Electron-enhanced growth on paired open sites: limits and scaling

When a precursor needs two adjacent open sites and electrons open each site independently, growth in the first cycle starts as the square of the electron dose. This page derives that law for disilane (Si₂H₆) on a model hydrogen-terminated Si surface, then finds where it gives way to saturation and to a linear law caused by leftover single open sites.

Premises

1. The Si sites form fixed, disjoint pairs. Each site starts with one hydrogen cap.
2. An electron dose removes each cap independently, with a constant cross section σ per cap. No cap returns during the dose.
3. The disilane pulse follows the electron dose. One molecule reacts on every pair with both sites open, and none reacts elsewhere.
4. A reacted pair enters the next cycle with both sites capped.
5. A single open site left after the pulse stays open until the next dose with probability r. Otherwise it is recapped.

Dimensional analysis

A current density j applied for a time t delivers D = jt/e electrons per area, where e is the elementary charge. Each cap obeys dP/dD = −σP, where P is its survival probability. The pair density n_p does not enter this equation, so dose and cross section appear in one dimensionless group:

x = σD = t/t₀, with t₀ = e/(σj).

Write q = exp(−x) for the probability that a cap survives and p = 1 − q for the probability that it is removed. The reacted fraction of pairs in a cycle depends on x, r and the cycle number, and in the steady state on x and r alone. Multiplying this fraction by n_p gives the disilane uptake per area.

First cycle: small and large dose

Both caps of a pair must go, and the two removals are independent. The open-pair fraction is therefore

θ = p² = [1 − exp(−x)]².

Small x. Since p = x − x²/2 + x³/6 − …, squaring gives

θ = x²(1 − x + 7x²/12 − …).

The onset is quadratic, and its leading relative correction is −x.

Large x. The unopened fraction is 1 − θ = 2q − q². Setting it equal to ε gives q = 1 − √(1 − ε), hence

x_ε = −ln[1 − √(1 − ε)] = ln(2/ε) − ε/4 − …

A single site would need ln(1/ε). As ε → 0, the pair requirement costs an extra ln 2 in x.

Crossover. The local exponent of the growth law is

n = d ln θ/d ln x = 2x/(exp(x) − 1).

It falls steadily from 2 at small x to 0 at large x, because (exp(x) − 1)/x increases with x. To first order, a small relative dose error is multiplied by n to give the relative error of θ.

The exponent passes through 1 where exp(x) = 1 + 2x, at x = 1.26. There θ = 0.512. Because d ln(θ/x)/d ln x = n − 1, this is also the dose with the most growth per electron in a first cycle. If r = 0, every cycle is a first cycle and the same optimum holds throughout.

Repeated cycles: the role of r

Let u be the fraction of pairs that begin a dose with one site already open. After the dose and the pulse, pairs with one open site come from two sources: fully capped pairs that lost one cap, and half-open pairs that lost none. The fraction at the start of the next dose is

u′ = r[2pq(1 − u) + qu].

Setting u′ = u gives the steady state

u = 2rpq/(1 + rq − 2rq²).

A fully capped pair opens with probability p², a half-open one with probability p. The steady reacted fraction is g = p²(1 − u) + pu, or

g = p²(1 + rq)/(1 + rq − 2rq²).

Each cycle multiplies the distance of u from its steady value by λ = rq(1 − 2p). For r = 1 and small x, λ = 1 − 3x + …, so the approach takes of order 1/(3x) cycles.

Small r. Expansion at fixed x gives g = p²(1 + 2rq² + …). Leftover open sites raise the growth, starting at first order in r.

r = 1. The formula reduces to g = (1 − q²)/(1 + 2q). At small x it becomes

g = (2x/3)(1 − x/3 + …).

The onset is now linear. Single open sites wait for a later dose to open their partners.

r near 1. With δ = 1 − r and x held fixed,

g = (1 − q²)/(1 + 2q) − 2δq²/(1 + 2q)² + …

Small x at fixed r < 1. The quadratic onset returns with a larger coefficient:

g = x²(1 + r)/(1 − r) × [1 − x/x_r + …], with x_r = (1 − r²)/(1 + 4r + r²).

The dose x_r, at which the first correction equals the leading term, marks the upper end of the quadratic regime. It is 1 for r = 0 and tends to δ/3 as r → 1.

Both x and δ small. Put q = 1 − x and r = 1 − δ to first order. The numerator factor 1 + rq tends to 2 and the denominator becomes δ + 3x, so

g ≈ 2x²/(δ + 3x).

For x ≪ δ/3 this is the quadratic law 2x²/δ. For x ≫ δ/3 it is the linear law 2x/3. At x = δ/3 it equals half of either. The limits x → 0 and r → 1 therefore cannot be interchanged when reading off the exponent.

Large x at any r. Expansion in q gives 1 − g = 2q − (1 + 2r)q² + …, and inversion gives

x_ε = ln(2/ε) − (1 + 2r)ε/4 + …

Retention changes the onset at leading order but the saturation dose only through a correction that vanishes with ε.

First-cycle growth θ is compared with steady-state growth g, the latter at three fixed retentions r, as the dose x varies on logarithmic axes. Towards small x the curve for r = 1 keeps the slope 1, while those for r < 1 bend to the slope 2 of the first cycle, at a smaller dose the closer r is to 1. At large x all four curves merge into saturation.

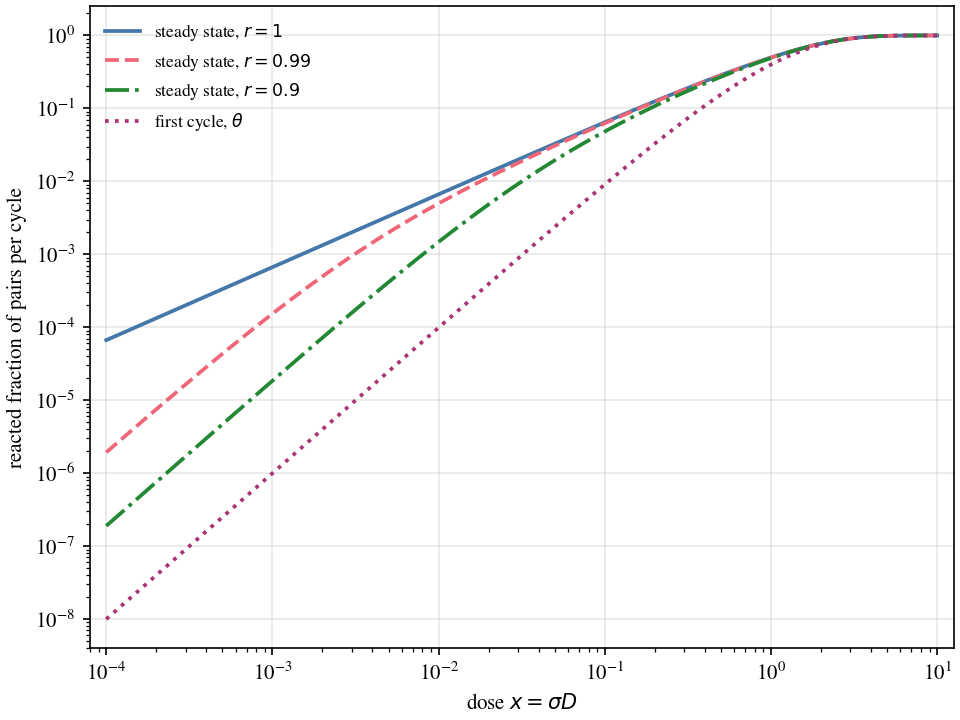

Numbers for the disilane model

Take a current density of 1 mA/cm², an assumed cross section σ = 10⁻¹⁷ cm², an assumed retention r = 0.9 and an assumed pair density n_p = 3 × 10¹⁴ cm⁻². The results below belong to this model. The time scale is t₀ = 16.0 s.

Reacted fraction in the first cycle (θ) and in the steady state (g):

- t = 2 s: x = 0.125, θ = 0.0138, g = 0.0630
- t = 20 s: x = 1.25, θ = 0.508, g = 0.576
- t = 80 s: x = 4.99, θ = 0.986, g = 0.987

At the shortest exposure, the bare law x² gives 0.0156 for the first cycle, and x²(1 − x) gives 0.0136. The local exponent of θ is 1.88. Steady growth is 4.58 times first-cycle growth, and λ = 0.608 sets the approach to it. The steady disilane uptake is 1.89 × 10¹³ molecules per cm² and cycle.

The crossovers in exposure time are:

- End of the steady quadratic regime: x_r = 0.0351, reached at 0.563 s. The shortest exposure listed lies beyond it.
- Most first-cycle growth per electron: 20.1 s.
- First-cycle saturation to within ε = 0.01: x_ε = 5.30, reached at 84.8 s. The estimate ln(2/ε) gives 84.9 s.

Since t₀ = e/(σj), doubling the current density halves all these times. Doubling σ does the same.

How to read a dose series

Under the premises above, a first cycle on a fully capped surface tests the pair requirement directly: the exponent tends to 2 as x → 0. A steady-state series tests pairing and retention together. An exponent near 1 there does not rule out a two-site reaction, because r close to 1 produces a linear law for δ/3 ≪ x ≪ 1. Comparing the first cycle with later cycles at the same small dose separates the two effects: the ratio g/θ tends to (1 + r)/(1 − r) as x → 0 for r < 1, which yields r without knowledge of σ.